A wrong attempt at the activation-energy spread of DRAM cells, and its repair

Lines (2) and (3) below are wrong. I model the main retention distribution of a stacked-capacitor DRAM by t_r = t₀ exp(Ea/kT), with k Boltzmann's constant. I assume that t₀ is common to all cells, that Ea is Gaussian with mean E and standard deviation s_E, and that neither t₀ nor Ea depends on temperature. I take E = 0.6 eV at 45 °C, where kT = 27.4 meV.

A cell fails at hold time t if t_r < t. With F the failed fraction, Φ the standard normal cumulative distribution and t₅₀ the median retention time, the model gives, as derived below,

z = Φ⁻¹(F) = ln(t/t₅₀)/σ, σ = s_E/kT. (1)

The wrong attempt

My probability plot shows z against x = log₁₀(t/1 s). I use two made-up readings: z = 0 at t₅₀ = 4 s, and z = −3 at 0.4 s. The slope is m = Δz/Δx = 3 per decade. I write

σ = 1/m = 0.333, (2, wrong)

s_E = σkT = 9.14 meV. (3, wrong)

At a hold time of 64 ms, (1) then gives z = −12.4 and F = 1.2 × 10⁻³⁵. I wrongly conclude that a target of F ≤ 1 × 10⁻⁹ is met.

The symptom

I put my own reading back in. At 0.4 s, (1) with this σ returns z = −6.91 and F = 2.46 × 10⁻¹², whereas the reading corresponds to F = 0.00135. A line fitted through two points misses one of them. The ratio of returned to read z is 2.303, which is ln 10.

The faulty line

Line (2) equates 1/m, the standard deviation of log₁₀ t_r, with σ, the standard deviation of ln t_r. Line (3) inherits the error. Checking the median cannot reveal it, because z vanishes there for any σ.

The mended derivation

The condition t_r < t means Ea < kT ln(t/t₀). Integrating the Gaussian up to this energy gives

F = Φ[(ln(t/t₀) − E/kT)/(s_E/kT)].

Setting F = 1/2 gives t₅₀ = t₀ exp(E/kT), which yields (1) and fixes t₀ = 1.25 ns. Since ln(t/t₅₀) = (x − x₅₀) ln 10, with x₅₀ the value of x at the median, the plotted slope is m = (ln 10)/σ. Hence

σ = (ln 10)/m = 0.768,

s_E = kT (ln 10)/m = 21.0 meV.

These values reproduce both readings. On heating, σ shrinks as 1/T, reaching 0.682 at 85 °C. The wrong s_E gives the same ratio of spreads between the two temperatures, so that ratio cannot expose the slip either.

Size of the error

In this model at 45 °C, I had s_E too small by the factor ln 10, that is, by 56.6 percent.

At 64 ms the correct values are z = −5.39 and F = 3.6 × 10⁻⁸, so I underestimated the failed fraction by 27.5 decades. Among 8 × 10⁹ cells I should expect 286 failures, where the wrong attempt predicts 9.8 × 10⁻²⁶.

The target corresponds to z* = −6.00, and the longest hold time that meets it is t₅₀ exp(σz*). This is 40.1 ms, against the wrong 542 ms, an overestimate by a factor of 13.5. The 64 ms hold time misses the target.

The mended and the wrong line meet at the median and fan out towards short times, and only the mended one passes through my reading at 0.4 s. Both show z from (1) against the hold time at 45 °C with t₅₀ = 4 s, one for σ = 0.768 and the other for the wrong σ = 0.333. At 64 ms the wrong line lies far below z* = −6.00, whereas the mended line lies above it, so too many cells fail.

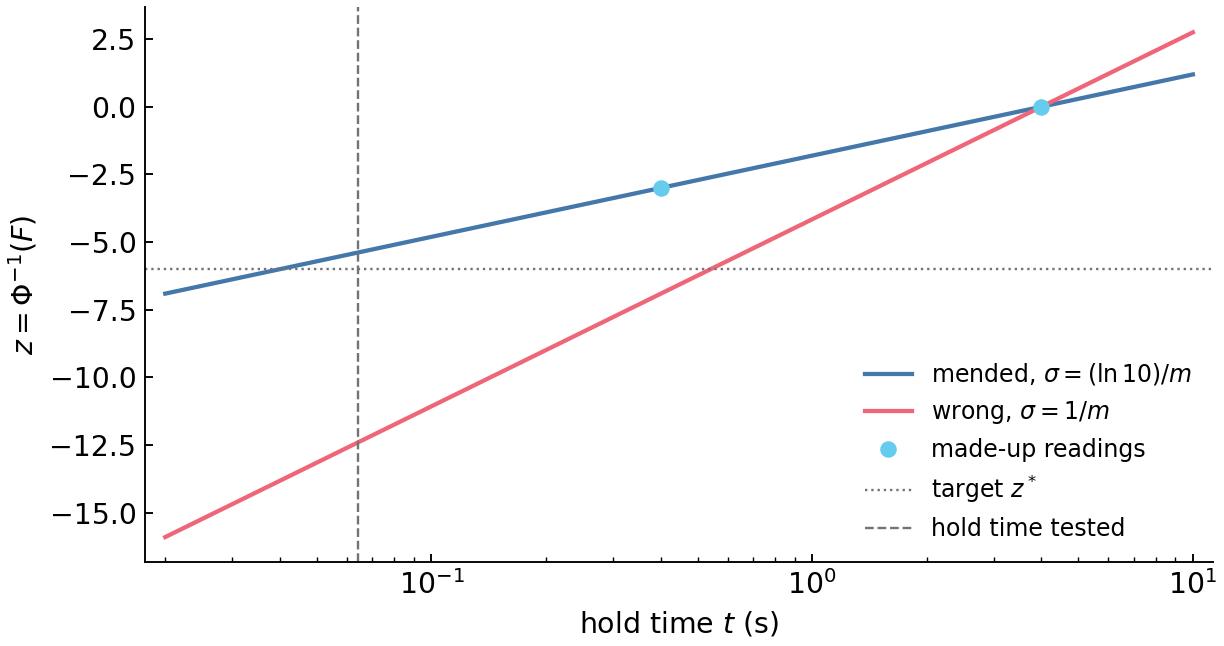

